# Spinodal surface of a ternary regular solution film

A film of composition Al$_{x_1}$Ga$_{x_2}$In$_{x_3}$As mixes AlAs (1), GaAs (2) and InAs (3) on one cation sublattice, with $x_1+x_2+x_3=1$ and all $x_i>0$. Arsenic fills the other sublattice. All molar quantities refer to one mole of cation sites. The regular solution model gives the molar Gibbs energy of mixing

$$
G=RT\sum_{i=1}^{3}x_i\ln x_i+W_{12}x_1x_2+W_{13}x_1x_3+W_{23}x_2x_3 .
$$

The pair parameters $W_{ij}=W_{ji}$ are independent of temperature and composition, and a positive value penalises mixing. Strain, surface and composition-gradient energies are left out of $G$.

The spinodal is the limit of stability against small changes of composition. With the abbreviations

$$
\theta=RT,\qquad S=W_{12}x_1x_2+W_{13}x_1x_3+W_{23}x_2x_3,\qquad P=x_1x_2x_3,
$$

$$
D=2(W_{12}W_{13}+W_{12}W_{23}+W_{13}W_{23})-W_{12}^2-W_{13}^2-W_{23}^2,
$$

the result to be derived is

$$
\boxed{\theta^2-2\theta S+PD=0,\qquad RT_s=S+\sqrt{S^2-PD}}
$$

The quadratic has two roots, and the spinodal is the larger one, provided it is positive. If the larger root is zero or negative, the model has no spinodal at that composition for $T>0$.

## Route 1: curvature of the Gibbs energy

**Step 1. State the stability test.** Let a uniform film split into two equal halves with compositions $x+\delta$ and $x-\delta$. Take $x_1$ and $x_2$ as independent, so that $\delta_3=-\delta_1-\delta_2$. The first-order terms cancel between the halves, and to second order

$$
\Delta G=\tfrac12\,\delta^{T}H\,\delta,\qquad H_{ij}=\frac{\partial^2G}{\partial x_i\,\partial x_j},\quad i,j=1,2 .
$$

The film is stable against small splits if $H$ is positive definite.

**Step 2. Differentiate.** Inserting $x_3=1-x_1-x_2$ before differentiating gives

$$
\begin{aligned}
H_{11}&=\theta\left(\frac1{x_1}+\frac1{x_3}\right)-2W_{13},\\
H_{22}&=\theta\left(\frac1{x_2}+\frac1{x_3}\right)-2W_{23},\\
H_{12}&=\frac{\theta}{x_3}+W_{12}-W_{13}-W_{23}.
\end{aligned}
$$

**Step 3. Expand the determinant by powers of $\theta$.** The quadratic term has the coefficient

$$
\left(\frac1{x_1}+\frac1{x_3}\right)\left(\frac1{x_2}+\frac1{x_3}\right)-\frac1{x_3^2}
=\frac{x_1+x_2+x_3}{x_1x_2x_3}=\frac1P .
$$

The linear term has the coefficient

$$
-2W_{23}\left(\frac1{x_1}+\frac1{x_3}\right)-2W_{13}\left(\frac1{x_2}+\frac1{x_3}\right)-\frac{2(W_{12}-W_{13}-W_{23})}{x_3}
=-2\left(\frac{W_{23}}{x_1}+\frac{W_{13}}{x_2}+\frac{W_{12}}{x_3}\right)=-\frac{2S}{P}.
$$

The constant term is

$$
4W_{13}W_{23}-(W_{12}-W_{13}-W_{23})^2=D .
$$

Therefore

$$
P\det H=\theta^2-2\theta S+PD .
$$

**Step 4. Select the root.** Write $H=\theta A-B$, where $A$ collects the entropy terms and $B$ the pair parameters. The matrix $A$ is positive definite, because

$$
\delta^TA\,\delta=\frac{\delta_1^2}{x_1}+\frac{\delta_2^2}{x_2}+\frac{(\delta_1+\delta_2)^2}{x_3}>0\quad\text{for }\delta\neq0 .
$$

The roots of $\det H=0$ are the eigenvalues of the real symmetric matrix $A^{-1/2}BA^{-1/2}$, so both are real. Call the larger one $\theta_+$. Then $\delta^TB\,\delta\le\theta_+\,\delta^TA\,\delta$, and

$$
\delta^TH\,\delta\ge(\theta-\theta_+)\,\delta^TA\,\delta .
$$

Above $\theta_+$ every small split raises $G$. For the eigenvector belonging to $\theta_+$ the relation is an equality, so below $\theta_+$ this split lowers $G$. The spinodal is thus $RT_s=\theta_+$, which proves the boxed result.

## Route 2: feedback of site occupancies

This route uses neither $G$ nor its derivatives. It asks when a disturbance of the site occupancies sustains itself.

**Step 1. Find the energy of a cation in its surroundings.** Let each cation site have $n$ neighbouring cation sites, with pair energies $\varepsilon_{ij}$, and define

$$
W_{ij}=N_An\left[\varepsilon_{ij}-\tfrac12(\varepsilon_{ii}+\varepsilon_{jj})\right],\qquad W_{ii}=0 .
$$

If the neighbours have the average composition, species $i$ on a site has the molar energy

$$
N_An\sum_j\varepsilon_{ij}x_j=\sum_jW_{ij}x_j+\tfrac12N_An\,\varepsilon_{ii}+\tfrac12N_An\sum_jx_j\varepsilon_{jj}.
$$

The last term is the same for all three species and cancels when the probabilities are normalised. The middle term does not depend on composition. It is combined with the exchange potentials of the surrounding film into a constant $v_i$.

**Step 2. Write the occupancies.** Consider a region of the film that exchanges cations with a much larger remainder. The Boltzmann distribution on each site gives

$$
x_i=\frac{e^{-u_i/\theta}}{\sum_ke^{-u_k/\theta}},\qquad u_i=v_i+\sum_jW_{ij}x_j .
$$

**Step 3. Linearise.** Differentiation of the distribution gives

$$
\frac{\partial x_i}{\partial u_j}=-\frac{C_{ij}}{\theta},\qquad C_{ij}=x_i\delta_{ij}-x_ix_j ,
$$

where $\delta_{ij}$ is the Kronecker symbol. A composition disturbance $\xi$, with $\xi_1+\xi_2+\xi_3=0$, changes the energies by $W\xi$. The sites respond to this change with the occupancy change $-CW\xi/\theta$. If the occupancies relax toward this response with one common time $\tau$,

$$
\tau\frac{d\xi}{dt}=-\xi-\frac{CW\xi}{\theta}.
$$

An eigenvector of $-CW$ with eigenvalue $\lambda$ therefore changes at the rate $(\lambda/\theta-1)/\tau$. The nonzero eigenvalues of $-CW$ are those of the symmetric matrix $-C^{1/2}WC^{1/2}$, hence real. The disturbance decays for $\theta>\lambda$ and grows for $0<\theta<\lambda$. On cooling, stability ends at the largest $\lambda$ among disturbances with zero sum, if that $\lambda$ is positive.

**Step 4. Evaluate the determinant.** The marginal condition is $\det(\theta I+CW)=0$. For a $3\times3$ matrix,

$$
\det(\theta I+CW)=\theta^3+\theta^2\,\mathrm{tr}(CW)+\theta\,\mathrm{tr}\,\mathrm{adj}(CW)+\det(CW).
$$

The terms follow one by one:

- Since $W$ has a zero diagonal, $\mathrm{tr}(CW)=-2S$.
- The rows of $C$ sum to zero, so $\det C=0$ and $\det(CW)=0$.
- Every cofactor of $C$ equals $P$. For instance, the first is $x_2(1-x_2)x_3(1-x_3)-x_2^2x_3^2=x_2x_3(1-x_2-x_3)=P$.
- Because $\mathrm{adj}(CW)=\mathrm{adj}(W)\,\mathrm{adj}(C)$, its trace is $P$ times the sum of all cofactors of $W$.
- The diagonal cofactors of $W$ are $-W_{23}^2$, $-W_{13}^2$ and $-W_{12}^2$. The off-diagonal ones are $W_{13}W_{23}$, $W_{12}W_{23}$ and $W_{12}W_{13}$, each occurring twice. Their sum is $D$.

Hence

$$
\det(\theta I+CW)=\theta\left(\theta^2-2\theta S+PD\right).
$$

The factor $\theta$ belongs to a change of the total occupancy, which $\xi_1+\xi_2+\xi_3=0$ excludes. The bracket governs the admissible disturbances, and its larger root is the spinodal.

## Worked example

For a model film, assume $W_{12}$ = 1000 J/mol, $W_{13}$ = 12000 J/mol and $W_{23}$ = 10000 J/mol. The temperatures below are results of this model.

Take $x_1$ = 0.2, $x_2$ = 0.3 and $x_3$ = 0.5. Then:

- $S$ = 2760 J/mol
- $P$ = 0.0300
- $D$ = 3.90 × 10⁷ J²/mol²

The larger root gives $T_s$ = 637 K, and the smaller root corresponds to 26.6 K.

| Film | $x_1$ (Al) | $x_2$ (Ga) | $x_3$ (In) | $T_s$ (K) |
|---|---|---|---|---|
| A | 0.2 | 0.3 | 0.5 | 637 |
| B | 0.4 | 0.4 | 0.2 | 419 |

Film A is stable against small composition changes during deposition at 800 K, but unstable during an anneal at 600 K. Film B is stable against small changes at both temperatures.

Step 4 of Route 1 selects the larger root, plotted here as $T_s$ against $x_1$ for the model's pair parameters, with $x_2$ fixed at 0.3 (the curve through film A) or 0.4 (the curve through film B) and indium making up the rest. Each curve rises above the anneal temperature of 600 K over a limited range of $x_1$, where the film is unstable during the anneal, and falls steeply as aluminium replaces most of the indium.

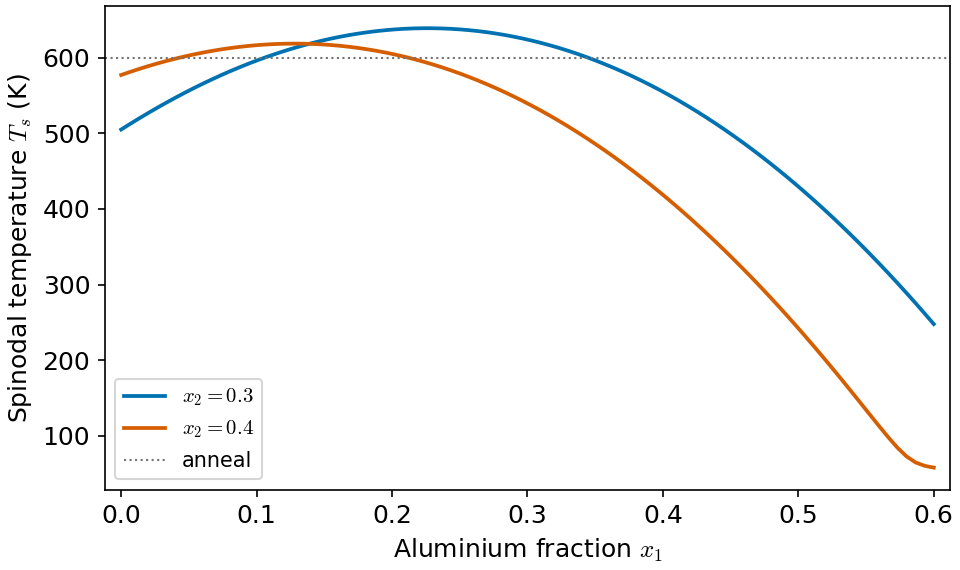

**Which elements separate?** At $T_s$ the marginal split satisfies $H_{11}\delta_1+H_{12}\delta_2=0$. For film A this gives $\delta_2/\delta_1$ = 1.26 and $\delta_3/\delta_1$ = −2.26. Aluminium and gallium gather together, while indium moves the opposite way.

**Why the sign of the determinant is not enough.** At 20 K, below the smaller root, $\theta^2-2\theta S+PD$ is positive for film A. Yet $H_{11}$ is negative, so the film is unstable. A stability check must therefore compare $T$ with the larger root, or test $H_{11}>0$ together with $\det H>0$.

**Binary limit.** For $x_3\to0$ the quadratic becomes $\theta(\theta-2W_{12}x_1x_2)=0$. With $W_{12}>0$ this gives the binary spinodal $RT_s=2W_{12}x_1x_2$.

## What each route assumes

Both routes assume random occupation of one cation sublattice, constant pair parameters, and no strain, surface or gradient energy.

**Route 1** takes the regular solution form of $G$ as its starting point. It needs equilibrium thermodynamics and a twice differentiable $G$, but no lattice picture of $W_{ij}$ and no rate law.

**Route 2** assumes pair energies between neighbouring cations, surroundings of average composition, and Boltzmann occupancy of each site. Its stability argument also assumes a region large enough for its sites to see the region's own composition, a larger remainder that fixes the exchange potentials, and one common relaxation time. That time sets the rate of growth or decay and cancels from the spinodal condition.